**The straight line behind Hillert's grain size distribution**

Dear colleague,

Hillert's growth law for a columnar film rests on a straight line: the mean number of sides of a grain is taken to rise linearly with its relative size. Your grain maps can test that line. Below I bend it, derive what the bend does to the growth rate and the size distribution, and put numbers to it for a model wiring-metal film.

**Where the line enters**

Let every grain pass through the film, so that the structure is two-dimensional. Let the boundary energy $\gamma$ and mobility $M$ be uniform, and let boundaries meet in threes at 120° without junction drag or pinning. The von Neumann–Mullins law then gives, for a grain of area $A$ with $n$ sides,

$$\frac{dA}{dt}=\frac{\pi}{3}M\gamma\,(n-6).$$

Define the radius $R$ by $A=\pi R^2$. Then

$$R\frac{dR}{dt}=\frac{M\gamma}{6}(n-6).$$

The mean-field step replaces $n$ by its mean $\bar n(u)$ for grains of relative size $u=R/R_c$, where $R_c$ is the radius at which $\bar n=6$. Hillert's two-dimensional law follows from

$$\bar n=3+3u,\qquad \frac{dR}{dt}=\frac{M\gamma}{2}\left(\frac1{R_c}-\frac1R\right).$$

So the factor 1/2 and the form of the bracket both come from the line.

**Bending the line**

I keep two anchors: $\bar n\to3$ for vanishing grains, and $\bar n=6$ at $u=1$, which defines $R_c$. The lowest polynomial correction that respects both is

$$\bar n=3+3u+3\varepsilon\,u(u-1),\qquad |\varepsilon|<1,$$

with $\varepsilon$ constant in time. The growth law becomes

$$R\frac{dR}{dt}=\frac{M\gamma}{2}(u-1)(1+\varepsilon u).$$

Write $R_c\,dR_c/dt=gM\gamma/2$, with $g$ constant in the self-similar state. Relative size then drifts as

$$w(u)=\frac{du}{d\ln R_c}=\frac{(u-1)(1+\varepsilon u)}{g\,u}-u .$$

If $g$ is too large, $w<0$ for all $u$, and every grain of a bounded distribution vanishes after a finite increase of $\ln R_c$. If $g$ is too small, $w>0$ on an interval. A few grains added there never vanish, and their area rises at least as fast as $R_c^2$, which the fixed film area forbids. Hillert's stability condition selects the boundary between these cases, where $w$ touches zero at a double root $u_0$. Setting the discriminant of $(g-\varepsilon)u^2-(1-\varepsilon)u+1$ to zero gives

$$g=\frac{(1+\varepsilon)^2}{4},\qquad u_0=\frac{2}{1-\varepsilon},\qquad \frac{d(R_c^2)}{dt}=\frac{M\gamma}{4}(1+\varepsilon)^2 .$$

At $\varepsilon=0$ this is Hillert's rate $M\gamma/4$. The first correction to it is the factor $1+2\varepsilon$.

**The distribution**

With a fixed film area, the number of grains falls as $R_c^{-2}$. The self-similar density $P(u)$ therefore obeys $d(Pw)/du=2P$, where

$$w=-\left(\frac{1-\varepsilon}{1+\varepsilon}\right)^2\frac{(u_0-u)^2}{u}.$$

Integrate from $u=0$, normalise, and use the rescaled size $y=(1-\varepsilon)u$, which runs from 0 to 2. The density in $y$ is

$$p(y)=(2e)^\beta\,\beta\,y\,(2-y)^{-2-\beta}\exp\left[-\frac{2\beta}{2-y}\right],\qquad \beta=2\left(\frac{1+\varepsilon}{1-\varepsilon}\right)^2 .$$

This is Hillert's form with a shifted exponent, $\beta\approx2+8\varepsilon$ to first order. Hillert's three-dimensional distribution has the same form with $\beta=3$. A columnar film reproduces that shape when $\varepsilon=5-2\sqrt6$, which is 0.101. A fitted $\beta$ of 3 therefore does not by itself show that the growth was three-dimensional.

An upward bend moves the peak of $p(y)$ to smaller rescaled size, and a downward bend moves it to larger rescaled size. The curves show $p(y)$ for the straight line, $\varepsilon=0$, and for bends of equal strength in the two directions, $\varepsilon=\pm$0.101.

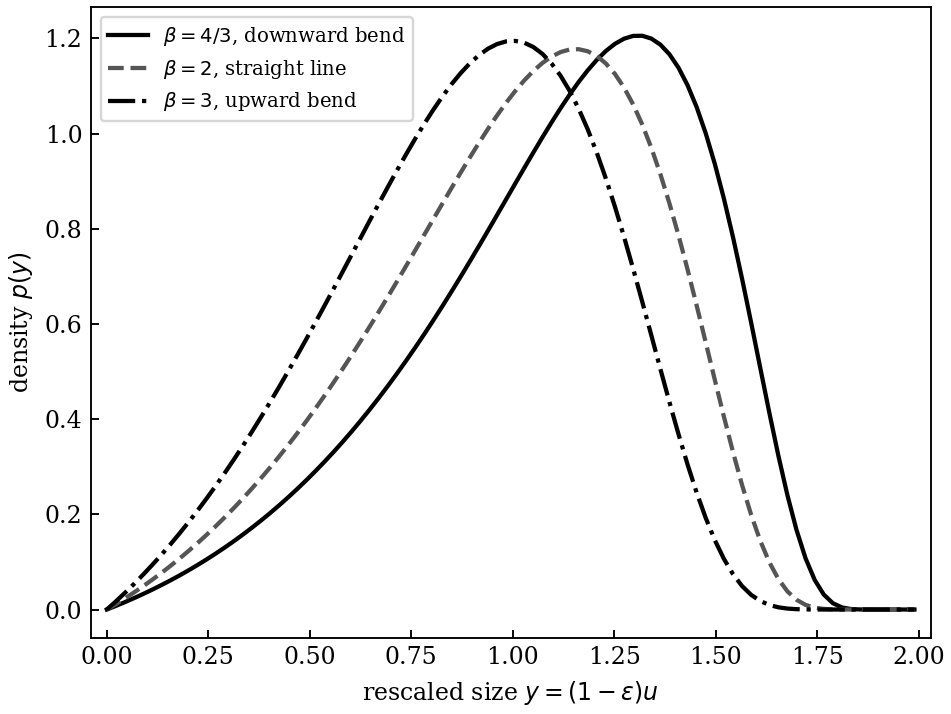

**What happens to the mean radius**

Your growth curve records $\langle R\rangle$, so I also need $\langle u\rangle$. For a large film with threefold junctions, Euler's theorem gives $\langle\bar n\rangle=6$, hence

$$\langle(u-1)(1+\varepsilon u)\rangle=0 .$$

At $\varepsilon=0$ this gives $\langle u\rangle=1$. To first order,

$$\langle u\rangle=1-\varepsilon\sigma_0^2,$$

where $\sigma_0^2$ is the variance of the uncorrected distribution. The substitution $x=u/(2-u)$ reduces it to

$$\sigma_0^2=3-8\int_0^\infty\frac{e^{-2x}}{1+x}\,dx ,$$

which equals 0.109. Combining this with the rate of $R_c^2$,

$$\frac{d\langle R\rangle^2}{dt}\approx\frac{M\gamma}{4}\left[1+2\varepsilon(1-\sigma_0^2)\right].$$

An upward bend thus speeds up growth of the mean radius at first order, and a downward bend slows it.

**Size of the correction in a model film**

Suppose that grains with $u=$ 1.5 have on average 7.6 sides; this is an illustrative reading for the model film. The straight line predicts 7.5. Inverting the bent relation,

$$\varepsilon=\frac{\bar n-3-3u}{3u(u-1)},$$

gives $\varepsilon=$ 0.0444. The first-order formula then raises the slope of $\langle R\rangle^2$ against time by 7.92 %. Keeping all orders in $\varepsilon$, with $\langle u\rangle$ integrated numerically from the distribution above, gives 8.02 %.

For absolute sizes, take an assumed $M\gamma$ of 100 nm²/s, an assumed initial mean radius of 100 nm and an anneal of 3600 s. Let the structure be self-similar from the start. Then $\langle R\rangle^2$ grows linearly in time, and the two cases compare as follows, with all orders in $\varepsilon$ kept:

| Quantity | Straight line | Bent line |
|---|---|---|
| Exponent $\beta$ | 2 | 2.39 |
| Largest relative size $u_0$ | 2 | 2.09 |
| Slope of $\langle R\rangle^2$ (nm²/s) | 25.0 | 27.0 |
| Final mean radius (nm) | 316 | 327 |

If the film follows the bent line but you extract $M\gamma$ with the straight-line law, your value comes out 8.02 % too high.

**What this asks of your grain maps**

Find $R_c$ first, as the radius at which the mean side number passes through 6. Then average the side number in a class of larger grains and insert it in the formula for $\varepsilon$. With $u$ held fixed, an error $\delta n$ in that average produces

$$\delta\varepsilon=\frac{\delta n}{3u(u-1)} .$$

For an assumed counting error of 0.05 sides at the same $u$, the first-order slope correction is uncertain by 3.96 percentage points, against the correction itself of 7.92. Since $\delta\varepsilon$ scales as $\delta n$, halving the counting error halves this uncertainty.